QUESTION

Why is the three-boson Laughlin state at ν = 1/2 a Jack polynomial with root [1 0 1 0 1]?

I have read that the bosonic Laughlin state at filling 1/r is the Jack polynomial with α = −2/(r−1), whose root pattern has one particle per r orbitals. Its expansion is said to contain no monomial outside those dominated by the root, with coefficients that follow from a recursion. Patterns of the same type are said to count the quasihole states. How does one derive this, in particular for N = 3 and r = 2? I would like two different derivations, so that one can check the other.

ANSWER

For your case the result is

(z₁−z₂)²(z₁−z₃)²(z₂−z₃)² = m₄₂₀ − 2m₄₁₁ − 2m₃₃₀ + 2m₃₂₁ − 6m₂₂₂,

and the right-hand side is the Jack polynomial with α = −2 and root [1 0 1 0 1]. Route 1 starts from the product and works for every N ≥ 2 and every even r ≥ 2. Route 2 starts from the root and builds the right-hand side for N = 3, r = 2.

CONVENTIONS

Particles sit in the lowest Landau level. The common Gaussian (disk) or spinor (sphere) factor is dropped, so a bosonic state is a symmetric polynomial in z₁,…,z_N, and orbital m is zᵐ. A partition κ = (κ₁ ≥ … ≥ κ_N ≥ 0) lists the occupied orbitals, and m_κ is the sum of all distinct permutations of z₁^κ₁ ⋯ z_N^κ_N, without normalisation factors. An occupation string starts at orbital 0, so [1 0 1 0 1] means κ = (4,2,0).

"μ is dominated by λ", written μ ≤ λ, means that both have the same total and that μ₁+…+μₖ ≤ λ₁+…+λₖ for every k. Squeezing replaces two exponents a > b by a−s and b+s with 0 < s < a−b. It keeps the total and cannot raise the largest sum of k exponents, so it leads to a dominated partition.

The Laughlin state is Ψ = ∏_{i<j}(zᵢ−zⱼ)ʳ with r even. Its root is λᵢ = r(N−i). A quasihole state at filling 1/r is a symmetric polynomial that vanishes at least as (zᵢ−zⱼ)ʳ for every pair, in orbitals 0 to r(N−1)+n, where n is the number of added flux quanta.

WHAT "JACK POLYNOMIAL" MEANS HERE

Put β = 1/α, Dᵢ = zᵢ∂/∂zᵢ and wᵢⱼ = (zᵢ+zⱼ)/(zᵢ−zⱼ). The Laplace-Beltrami operator is

H = Σᵢ Dᵢ² + β Σ_{i<j} wᵢⱼ(Dᵢ−Dⱼ).

Let the pair term act on two exponents a > b. Dividing zᵢ^(a−b) − zⱼ^(a−b) by zᵢ−zⱼ gives

wᵢⱼ(Dᵢ−Dⱼ)(zᵢᵃzⱼᵇ + zᵢᵇzⱼᵃ) = (a−b)[zᵢᵃzⱼᵇ + zᵢᵇzⱼᵃ + 2 Σ_{s=1}^{a−b−1} zᵢ^(a−s) zⱼ^(b+s)].

For a = b the pair term gives zero. Hence H m_κ equals E_κ m_κ plus squeezed monomials, with

E_κ = Σᵢ κᵢ² + β Σ_{i<j}(κᵢ−κⱼ).

The Jack polynomial with root λ is the eigenfunction of H of the form m_λ + Σ_{μ<λ} c_μ m_μ. Comparing the coefficients of m_μ in HJ = E_λJ gives the recursion

(E_λ − E_μ) c_μ = 2β Σ_{i<j} Σ_{s≥1} (μᵢ−μⱼ+2s) c_{μ(ij,s)},   (R)

where μ(ij,s) is μ with μᵢ raised by s and μⱼ lowered by s, then sorted. The coefficient c is zero if an exponent is negative or the partition is not dominated by λ.

The recursion fixes every c_μ if E_μ ≠ E_λ for all μ < λ. To check this at β = −(r−1)/2, let λ be any partition with λₖ−λₖ₊₁ ≥ r, and set Sₖ = Σ_{i≤k}(λᵢ−μᵢ) ≥ 0. Since Σ_{i<j}(κᵢ−κⱼ) = Σᵢ κᵢ(N+1−2i), summation by parts gives

E_λ − E_μ = Σ_{k=1}^{N−1} Sₖ [(λₖ−λₖ₊₁) + (μₖ−μₖ₊₁) + 2β].

Each bracket is at least r + 0 − (r−1) = 1, and some Sₖ is positive when μ ≠ λ. So E_λ > E_μ, and the Jack polynomial exists and is unique for each such root.

ROUTE 1: START FROM THE PRODUCT

Step 1. The monomials.
Take any term in the expansion of Ψ and add the exponents of k chosen variables. The k(k−1)/2 pairs inside the chosen set contribute r each. The k(N−k) pairs with one chosen member contribute at most r each. The sum is therefore at most

r[k(k−1)/2 + k(N−k)] = r Σ_{i≤k}(N−i) = λ₁+…+λₖ.

So each monomial in Ψ is dominated by λ. The term z₁^λ₁ ⋯ z_N^λ_N arises in one way, by taking zᵢ from every factor zᵢ−zⱼ with i < j. Its coefficient is 1.

Step 2. The eigenvalue equation.
Let Wᵢ = Σ_{j≠i} wᵢⱼ. Because zᵢ/(zᵢ−zⱼ) = (1+wᵢⱼ)/2,

DᵢΨ = (r/2)(N−1+Wᵢ)Ψ.

Also Dᵢwᵢⱼ = −2zᵢzⱼ/(zᵢ−zⱼ)² = (1−wᵢⱼ²)/2. Therefore

Dᵢ²Ψ/Ψ = (r²/4)(N−1+Wᵢ)² + (r/4) Σ_{j≠i}(1−wᵢⱼ²).

Now sum over i. By antisymmetry of wᵢⱼ, Σᵢ Wᵢ = 0. With Q = Σ_{i<j} wᵢⱼ²,

Σᵢ Dᵢ²Ψ/Ψ = (r²/4)[N(N−1)² + Σᵢ Wᵢ²] + (r/4)[N(N−1) − 2Q].

The pair term of H gives

β Σ_{i<j} wᵢⱼ(Dᵢ−Dⱼ)Ψ/Ψ = (βr/2) Σ_{i<j} wᵢⱼ(Wᵢ−Wⱼ) = (βr/2) Σᵢ Wᵢ².

The square Σᵢ Wᵢ² contains products with three different particles. For each triple,

wᵢⱼwᵢₖ + wⱼᵢwⱼₖ + wₖᵢwₖⱼ = 1.

Each product occurs twice in the square, and there are N(N−1)(N−2)/6 triples, so

Σᵢ Wᵢ² = 2Q + N(N−1)(N−2)/3.

The position-dependent part of HΨ/Ψ is then

[r²/2 − r/2 + βr] Q = (r/2)(r−1+2β) Q.

It vanishes for β = −(r−1)/2, which is α = −2/(r−1). What remains is a constant:

HΨ = EΨ,  E = rN(N−1)[3r(N−1)+N+1]/12.

Inserting λᵢ = r(N−i) into E_κ gives the same number, as the coefficient of m_λ requires. For N = 3, r = 2 it is 16.

Step 3. Identification.
By Steps 1 and 2, Ψ is an eigenfunction of H of the form m_λ plus dominated monomials. The root has λₖ−λₖ₊₁ = r, so such an eigenfunction is unique. Hence Ψ is the Jack polynomial with this root and α = −2/(r−1), and its coefficients obey (R).

Step 4. Quasiholes.
Let P be a quasihole state. It is divisible by (zᵢ−zⱼ)ʳ for every pair. These factors have no common divisors, so P = ΨS with a polynomial S. As r is even, Ψ is symmetric, and so is S. In each variable Ψ has degree r(N−1), so S has degree at most n. Conversely, every such S gives a quasihole state.

The functions m_η with n ≥ η₁ ≥ … ≥ η_N ≥ 0 form a basis for S. The map η → κ = λ+η turns these partitions one-to-one into the patterns with κᵢ−κᵢ₊₁ ≥ r and κ₁ ≤ r(N−1)+n. These are the admissible patterns, with at most one particle in any r consecutive orbitals. Their number, and so the number of quasihole states, is the binomial coefficient (N+n)!/(N! n!).

Each admissible pattern is also the root of a Jack polynomial in this space. From DᵢΨ above,

H(ΨS) = Ψ[E + r(N−1) Σᵢ Dᵢ + Σᵢ Dᵢ² + β′ Σ_{i<j} wᵢⱼ(Dᵢ−Dⱼ)]S,  β′ = β + r = (r+1)/2.

Choose for S the Jack polynomial with root η and parameter 1/β′. It exists because β′ > 0 makes every bracket in the summation by parts positive. It is homogeneous, so Σᵢ Dᵢ acts on it as a number, and ΨS is an eigenfunction of H. Largest exponent sums add under multiplication, so ΨS is m_{λ+η} plus dominated monomials. By uniqueness it is the Jack polynomial with root λ+η at α = −2/(r−1).

ROUTE 2: START FROM THE ROOT [1 0 1 0 1]

Now N = 3, r = 2, α = −2, so 2β = −1. The product form of Ψ is not expanded, and H is not applied to it.

Step 1. Squeeze the root.
The partitions dominated by (4,2,0), with their strings and eigenvalues, are:

(4,2,0)  [1 0 1 0 1]  E = 16
(4,1,1)  [0 2 0 0 1]  E = 15
(3,3,0)  [1 0 0 2 0]  E = 15
(3,2,1)  [0 1 1 1 0]  E = 12
(2,2,2)  [0 0 3 0 0]  E = 12

Step 2. Run the recursion, with c₄₂₀ = 1.

(4,1,1): the pair (1,1) comes from (2,0), with difference 2.
1·c₄₁₁ = −2, so c₄₁₁ = −2.

(3,3,0): the pair (3,3) comes from (4,2), with difference 2.
1·c₃₃₀ = −2, so c₃₃₀ = −2.

(3,2,1): the sources are (4,2,0) with difference 4, (4,1,1) with difference 3, and (3,3,0) with difference 3.
4·c₃₂₁ = −[4 + 3(−2) + 3(−2)] = 8, so c₃₂₁ = 2.

(2,2,2): each of the three pairs comes from (3,1) with difference 2 and from (4,0) with difference 4.
4·c₂₂₂ = −3[2·2 + 4·1], so c₂₂₂ = −6.

The Jack polynomial is therefore

J = m₄₂₀ − 2m₄₁₁ − 2m₃₃₀ + 2m₃₂₁ − 6m₂₂₂.

Step 3. Let two particles meet.
At z₁ = z₂ = x, z₃ = y the monomials become

m₄₂₀ = 2x⁶ + 2x⁴y² + 2x²y⁴
m₄₁₁ = 2x⁵y + x²y⁴
m₃₃₀ = x⁶ + 2x³y³
m₃₂₁ = 2x⁵y + 2x⁴y² + 2x³y³
m₂₂₂ = x⁴y²

The coefficients of J(x,x,y) are

x⁶: 2 − 2 = 0
x⁵y: −4 + 4 = 0
x⁴y²: 2 + 4 − 6 = 0
x³y³: −4 + 4 = 0
x²y⁴: 2 − 2 = 0

So J vanishes when two particles meet. A symmetric polynomial is even in z₁−z₂ at fixed z₁+z₂ and z₃, so the zero is at least of second order. J is a quasihole state with n = 0.

The five coefficients of J(x,x,y) are compared here as functions of β = 1/α, with (R) run from the same root (4,2,0) and c₄₂₀ = 1 for every β. They fall on three curves, and in the plotted range all three are zero together only at β = −1/2, that is, at α = −2.

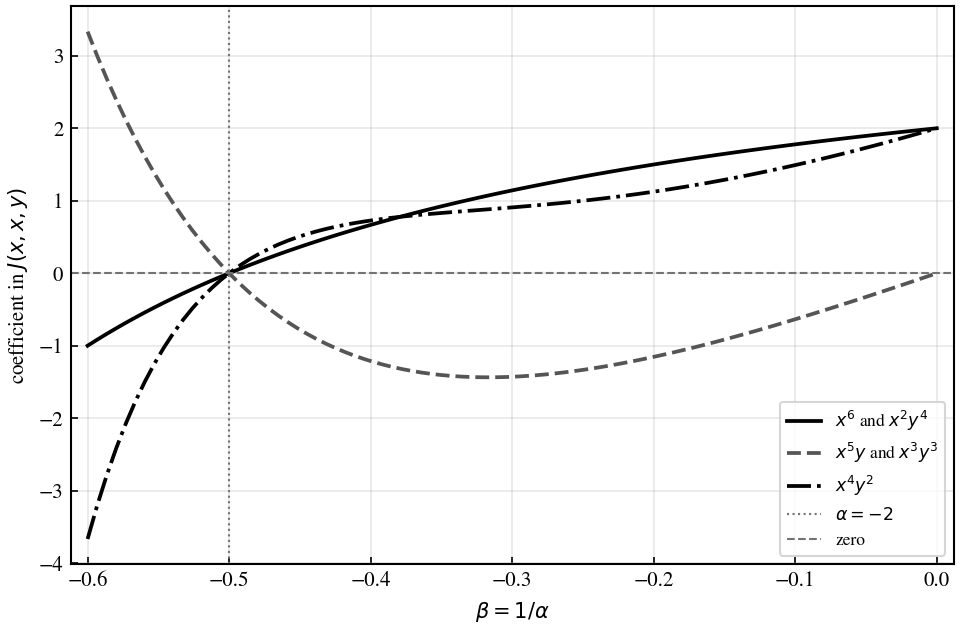

Step 4. Which roots can a state with these zeros have?
Let P be any symmetric polynomial that vanishes when two particles meet. Each part of fixed total degree vanishes separately, so take P homogeneous. Let κ be its lexicographically largest partition, with coefficient c ≠ 0. Suppose that κᵢ−κᵢ₊₁ ≤ 1 for i = 1 or 2, and let κₖ be the remaining part.

Collect the terms of P with z₃^κₖ. They have the form z₃^κₖ R(z₁,z₂), where R is symmetric, has degree κᵢ+κᵢ₊₁ and vanishes at z₁ = z₂. A term of R with an exponent above κᵢ would belong to a lexicographically larger partition than κ, so there is none. The remaining exponents are the pair κᵢ, κᵢ₊₁ itself. At z₁ = z₂ = x, R then equals c or 2c times a power of x, which is not zero. This contradiction shows that κᵢ−κᵢ₊₁ ≥ 2 for both i: the leading pattern is admissible.

Elimination gives any finite-dimensional space of such polynomials a basis with distinct leading partitions. Its dimension is therefore at most the number of admissible patterns that fit.

Step 5. Identification.
In orbitals 0 to 4 the one admissible pattern for three particles is [1 0 1 0 1], so the space has dimension at most 1. It contains J by Step 3. It also contains the Laughlin state Ψ, which has degree 4 in each variable and visible zeros. Both have coefficient 1 at z₁⁴z₂², so Ψ = J. This gives the expansion at the top without multiplying out the product.

Step 6. Quasiholes.
For n added flux quanta take the states J m_η with n ≥ η₁ ≥ η₂ ≥ η₃ ≥ 0. They vanish when two particles meet because J does. Lexicographically leading monomials multiply, so the leading partition of J m_η is (4,2,0)+η. These partitions are distinct, so the states are linearly independent, and they run through all admissible patterns. The upper bound of Step 4 is reached, and the dimension is (n+1)(n+2)(n+3)/6.

For n = 1 the four patterns are

[1 0 1 0 1 0], [1 0 1 0 0 1], [1 0 0 1 0 1], [0 1 0 1 0 1].

For n = 2 there are 10.

WHAT EACH ROUTE ASSUMES

Both routes assume lowest-Landau-level bosons, unnormalised monomials m_κ, and the definition of the Jack polynomial as the triangular eigenfunction of H. Both use the inequality E_μ < E_λ, which makes the recursion solvable.

Route 1 assumes the product form of Ψ, an even r ≥ 2 and N ≥ 2. It obtains α by requiring the position-dependent part of HΨ/Ψ to vanish. Its quasihole count rests on unique factorisation of polynomials.

Route 2 assumes N = 3, r = 2 and the value α = −2. From the Laughlin state it needs the zeros, the degree in each variable and the leading coefficient. Its quasihole count rests on leading monomials and does not use factorisation.